# Does the level shift die out for large excitons?

> *I want to estimate the 6s exciton level of an encapsulated WSe₂ monolayer. A 5s pair spends most of its time at distances where the interaction is already Coulombic. Can I use the plain 2D hydrogen series from there on?*

No, keep a fixed shift in $n$. You can read its size from the semiclassical radial phase, drawn here for a model with parabolic bands and sheet screening. The black dots are levels from the full radial equation.

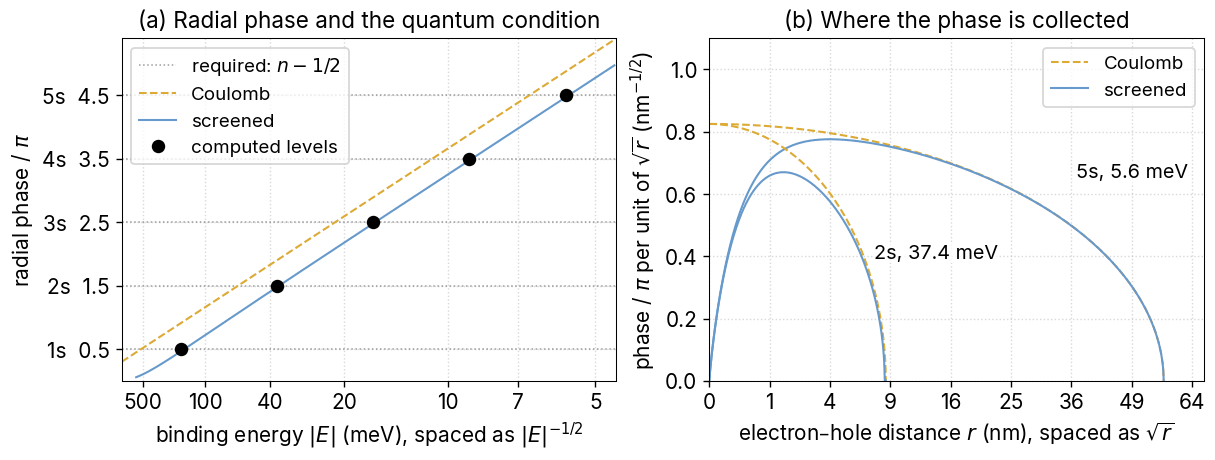

In (a), start at the 5s dot and go straight up to the dashed line. That vertical gap, in the units of the left axis, is the shift $\delta$ in

$$|E_n|=\frac{Ry^*}{(n-\tfrac12+\delta)^2},\qquad Ry^*=134.4\ \text{meV},$$

where $Ry^*$ is the effective Rydberg energy. Repeat it at 2s and the gap is almost the same.

Panel (b) shows why it survives. Area under a curve is phase in units of $\pi$, and each full grid cell is worth $1\times0.2=0.2$. Count the cells enclosed between the dashed and solid 5s curves: you recover the gap from (a), and nearly all of it lies inside 9 nm. Going from 2s to 5s adds a lot of area, but mostly farther out, where solid and dashed run together. The added phase is therefore almost purely Coulombic and repays none of the loss near the centre.

That loss barely depends on the level because the inner region hardly notices the binding energy. At 1 nm the screened attraction is about 240 meV, against bindings of 37.4 and 5.6 meV. Raising $n$ further changes little there.

For 6s, put your gap into the formula with $n=6$. You should land near 3.9 meV, whereas the unshifted series gives $134.4/5.5^2=4.4$ meV. The *relative* energy error of the plain series does shrink as $n$ grows, but the offset in $n$ stays.